EXCHANGE CZ: WHY THE GEOMETRIC PHASE CANCELS

Two electron spins in neighbouring dots are coupled by an exchange pulse. Each antiparallel state runs around a closed loop and returns with a geometric phase. The problems below derive these phases, show that they drop out of the conditional phase, and apply the result to a fast CZ gate in a model Si/SiGe double dot.

Conventions

- Each dot holds one electron in a single orbital and valley state, so the spins are the only degrees of freedom.
- ↑ and ↓ refer to the field axis z. The first arrow belongs to spin 1. The basis order is ↑↑, ↑↓, ↓↑, ↓↓.
- E₁ and E₂ are the Zeeman splittings, E = (E₁ + E₂)/2 is their mean and D = E₁ − E₂ > 0 their difference. D is called the gradient and is an energy.
- The exchange energy J > 0 is switched on abruptly, stays constant for a time t, and is switched off abruptly. D is constant throughout.
- The Hamiltonian during the pulse, with Pauli matrices σ, is
  H = (E₁σ₁z + E₂σ₂z)/2 + (J/4)(σ₁·σ₂ − 1).
- A state that returns to itself as e^(iφ) times its initial vector has total phase φ. Phases are compared modulo 2π, written ≡.
- W = √(J² + D²).

PROBLEM 1. Isolate the part that precesses

Find the action of H on the four basis states.

Solution

On a parallel state σ₁·σ₂ equals 1, so the exchange term vanishes. Therefore ↑↑ and ↓↓ are eigenstates with energies +E and −E.

On an antiparallel state, σ₁·σ₂ gives minus that state plus twice the flipped one:

  σ₁·σ₂ |↑↓⟩ = −|↑↓⟩ + 2|↓↑⟩.

The exchange term thus contributes −J/2 on the diagonal and +J/2 off it. The Zeeman term contributes +D/2 for ↑↓ and −D/2 for ↓↑. In the basis (↑↓, ↓↑) the block is

  H_a = −J/2 + (Dτz + Jτx)/2,

where τx and τz are Pauli matrices acting on this pair of states. The mean splitting E is absent from the block.

The pair behaves as one pseudospin. It precesses about the axis n = (J, 0, D)/W, and ↑↓ and ↓↑ are its north and south poles.

PROBLEM 2. Find the time at which the loop closes

Compute the evolution in the antiparallel block. When does ↑↓ first return to itself?

Solution

Let M = Dτz + Jτx. Since τz and τx anticommute, M² = W². The exponential series then splits into even and odd powers:

  U_a(t) = e^(iJt/2ħ) [cos(Wt/2ħ) − i(M/W) sin(Wt/2ħ)].

The probability of finding the flipped state is the squared off-diagonal element:

  P(t) = (J²/W²) sin²(Wt/2ħ).

It first returns to zero when Wt/2ħ = π, that is at

  T = 2πħ/W = h/W.

There the cosine is −1 and the sine is 0, so

  U_a(T) = −e^(iJT/2ħ) = −e^(iπJ/W).

Both antiparallel states return at the same moment and with the same total phase

  φ(↑↓) ≡ φ(↓↑) ≡ π + πJ/W.

PROBLEM 3. Split the total phase

The dynamical phase of a cyclic evolution is δ = −(1/ħ)∫⟨H⟩dt over the cycle. The remainder β = φ − δ is the geometric (Aharonov–Anandan) phase. Find β for both antiparallel states after one loop.

Solution

H is constant during the pulse, so ⟨H⟩ is conserved and can be read off at the start:

  ⟨H⟩ = (−J + D)/2 for ↑↓,
  ⟨H⟩ = (−J − D)/2 for ↓↑.

Multiplying by −T/ħ = −2π/W gives

  δ(↑↓) = π(J − D)/W,
  δ(↓↑) = π(J + D)/W.

Subtracting these from the common total phase π + πJ/W gives

  β(↑↓) ≡ π(1 + D/W) ≡ −π(1 − D/W),
  β(↓↑) ≡ +π(1 − D/W).

The last form for ↑↓ follows by subtracting 2π. The two geometric phases are opposite modulo 2π.

The total phases are equal although both of their parts differ. The difference in dynamical phase, 2πD/W, is compensated modulo 2π by the difference in geometric phase.

PROBLEM 4. See the same phases as areas

Derive β again from the path on the pseudospin sphere, without using the total phase of Problem 2. Explain the opposite signs.

Solution

Write the evolving state as |ψ⟩ = e^(ig)|s⟩, where |s⟩ returns exactly to its initial vector. Projecting the Schrödinger equation onto ⟨ψ| gives

  dg/dt = −⟨H⟩/ħ + i⟨s|ds/dt⟩.

The first term integrates to δ. The second therefore integrates to β:

  β ≡ i∮⟨s|ds⟩.

Let θ be the angle between n and the north pole, so that cos θ = D/W. Let |+⟩ and |−⟩ be the eigenstates of M with eigenvalues +W and −W. With a suitable choice of their phases,

  |↑↓⟩ = cos(θ/2)|+⟩ − sin(θ/2)|−⟩,
  |↓↑⟩ = sin(θ/2)|+⟩ + cos(θ/2)|−⟩.

The two eigenenergies differ by W. Apart from an overall phase, the |−⟩ component therefore acquires a factor e^(iχ) with χ = Wt/ħ, which runs from 0 to 2π. Using this form for |s⟩, only the |−⟩ component contributes to the integral:

  β(↑↓) ≡ −2π sin²(θ/2) = −π(1 − cos θ),
  β(↓↑) ≡ −2π cos²(θ/2) = −π(1 + cos θ) ≡ +π(1 − cos θ).

These are the results of Problem 3.

The path of ↑↓ bounds a cap of half-angle θ around n, with solid angle 2π(1 − cos θ). The magnitude of β is half of it. The path of ↓↑ bounds an equally large cap around −n. Both pseudospins turn in the same sense about n, so the second one turns in the opposite sense about the centre of its own cap. Equal areas with opposite orientation give opposite phases.

PROBLEM 5. Form the conditional phase

Define the conditional phase as

  Φ = φ(↑↓) + φ(↓↑) − φ(↑↑) − φ(↓↓).

Show that single-spin z rotations leave Φ unchanged, and evaluate Φ after one loop.

Solution

A z rotation of spin 1 adds a phase +a when that spin is up and −a when it is down. A rotation of spin 2 adds +b or −b in the same way. The changes are

  ↑↑: a + b
  ↑↓: a − b
  ↓↑: −a + b
  ↓↓: −a − b

The antiparallel changes sum to zero, and so do the parallel ones. Φ is unchanged. The same holds for Zeeman precession before and after the pulse, because it consists of single-spin z rotations.

For one loop, add the contributions separately.

Geometric part: ↑↑ and ↓↓ are eigenstates, so their total phase is their dynamical phase and their geometric phase is zero. The antiparallel states give

  −π(1 − D/W) + π(1 − D/W) = 0.

Dynamical part: ↑↑ and ↓↓ have phases −ET/ħ and +ET/ħ, which sum to zero. The antiparallel states give

  π(J − D)/W + π(J + D)/W = 2πJ/W = JT/ħ.

Hence

  Φ ≡ JT/ħ.

The conditional phase is purely dynamical. The gradient sets the loop time through W, but the geometric phases it shapes have left the sum.

The geometric phases of ↑↓ and ↓↑ are compared here with the conditional phase Φ, all after one loop and in units of π, as functions of J/D, the only parameter they depend on. The two geometric phases grow in magnitude as mirror images about zero, so they cancel at every J/D, while Φ rises steadily.

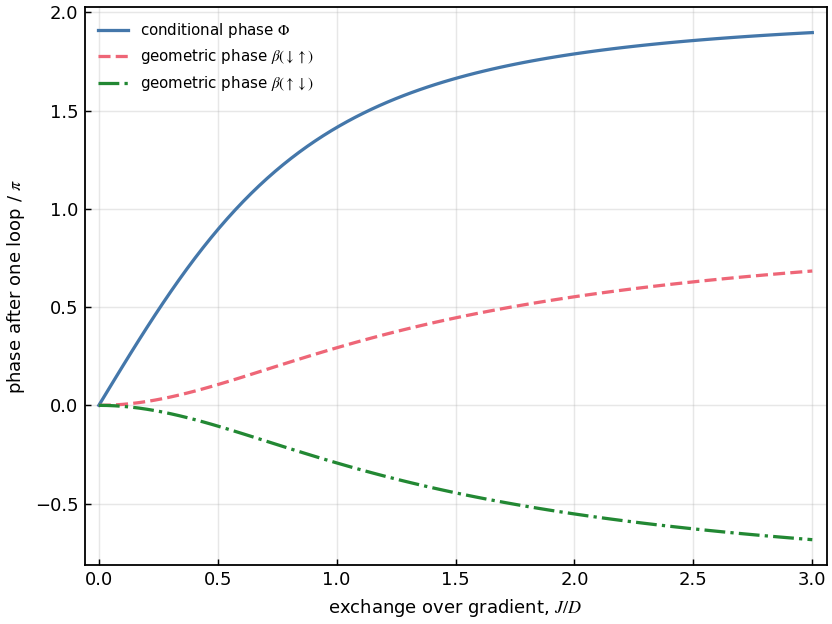

PROBLEM 6. Choose the fastest synchronised CZ

A CZ gate, diag(1, 1, 1, −1) up to single-spin z rotations and a global phase, needs Φ ≡ π and closed loops. For a fixed D, which constant J gives the shortest pulse?

Solution

Let the pulse contain N ≥ 1 complete loops. Each loop contributes the same phases, so the two conditions are

  Wt/ħ = 2πN,
  Jt/ħ = (2m + 1)π, with m = 0, 1, 2, …

Squaring both and subtracting removes J, because W² − J² = D²:

  t = (h/D) √(N² − (m + 1/2)²).

Since J < W, the conditions require m + 1/2 < N, hence N ≥ m + 1. Therefore

  N² − (m + 1/2)² ≥ (m + 1)² − (m + 1/2)² = m + 3/4 ≥ 3/4.

Equality holds for N = 1 and m = 0. The fastest solution is a single loop with J/W = 1/2, which means

  J = D/√3, W = 2J, T = h/(2J) = (√3/2) h/D.

To display the CZ explicitly, set η = ET/ħ. The pulse gives

  U(T) = diag(e^(−iη), −i, −i, e^(iη)).

Apply V = diag(e^(iη/2), i e^(−iη/2)) to each spin. This is a z rotation up to a global phase. The product of the two corrections is

  V⊗V = diag(e^(iη), i, i, −e^(−iη)),

and (V⊗V)U(T) = diag(1, 1, 1, −1).

PROBLEM 7. Put in numbers for the Si/SiGe double dot

Take a model Si/SiGe double dot with an assumed gradient D/h = 20 MHz and an assumed g-factor of 2 in both dots. Find the field difference between the dots, the exchange, the gate time and all antiparallel phases for the fast synchronised CZ.

Solution

With equal g-factors, D = gμ_B ΔB, where ΔB is the difference in field between the dots. This gives

  ΔB = D/(gμ_B) = 0.714 mT.

The synchronisation condition of Problem 6 gives

  J/h = D/(√3 h) = 11.5 MHz,
  W/h = 2J/h = 23.1 MHz,
  T = h/W = 43.3 ns.

Halfway through the pulse, the flip probability is J²/W² = 1/4. At the end it is zero.

The phases in radians are:

  State ↑↓
    dynamical: −1.15
    geometric: −0.421
    total: −1.57

  State ↓↑
    dynamical: 4.29
    geometric: 0.421
    total: 4.71

The totals are −π/2 and 3π/2. They differ by 2π, so both states carry the factor −i found in Problem 6.

Each geometric phase has a magnitude of π(1 − √3/2), or 24.1 degrees. In the sum they cancel, and the dynamical phases add up to

  Φ = JT/ħ = π.

The phase ratios follow from J = D/√3 alone. The times and frequencies belong to the model with its assumed gradient.

PROBLEM 8. Test the cancellation when the loop stays open

The exchange in the double dot of Problem 7 is now too large by an assumed 2 %, while D and the pulse time T are kept. Find the error in the conditional phase and the probability that an antiparallel state ends up flipped.

Solution

The loop no longer closes at T, so the total phase of a cyclic evolution is not available. Use the phases of the diagonal elements of U instead. From Problem 2, the diagonal elements at any time t are

  ↑↓: e^(iJt/2ħ) [cos(Wt/2ħ) − i(D/W) sin(Wt/2ħ)],
  ↓↑: e^(iJt/2ħ) [cos(Wt/2ħ) + i(D/W) sin(Wt/2ħ)].

The brackets are complex conjugates, and for D > 0 they never vanish. Their phases cancel in the sum. The parallel phases cancel as before, so

  Φ ≡ Jt/ħ at every t.

The cancellation therefore does not rely on closure. Closure is needed to remove the flipped component.

Let the actual exchange be J′ = J(1 + ε). The phase error is

  ΔΦ = J′T/ħ − π = πε, or 3.60 degrees.

For the flip, insert D = √3 J into W′ = √(J′² + D²):

  W′ = J√(4 + 2ε + ε²) = 2J(1 + ε/4 + …).

With T = πħ/J, the precession half-angle is W′T/2ħ = π(1 + ε/4 + …). To leading order in ε,

  P = (J′/W′)² sin²(W′T/2ħ) ≈ (1/4)(πε/4)² = π²ε²/64.

The leading-order formula gives 6.17 × 10⁻⁵. The full expression gives 6.45 × 10⁻⁵.

The phase error is linear in ε and the flip probability is quadratic. The linear error comes from the dynamical phase Jt/ħ, since the phases of the two conjugate brackets still cancel.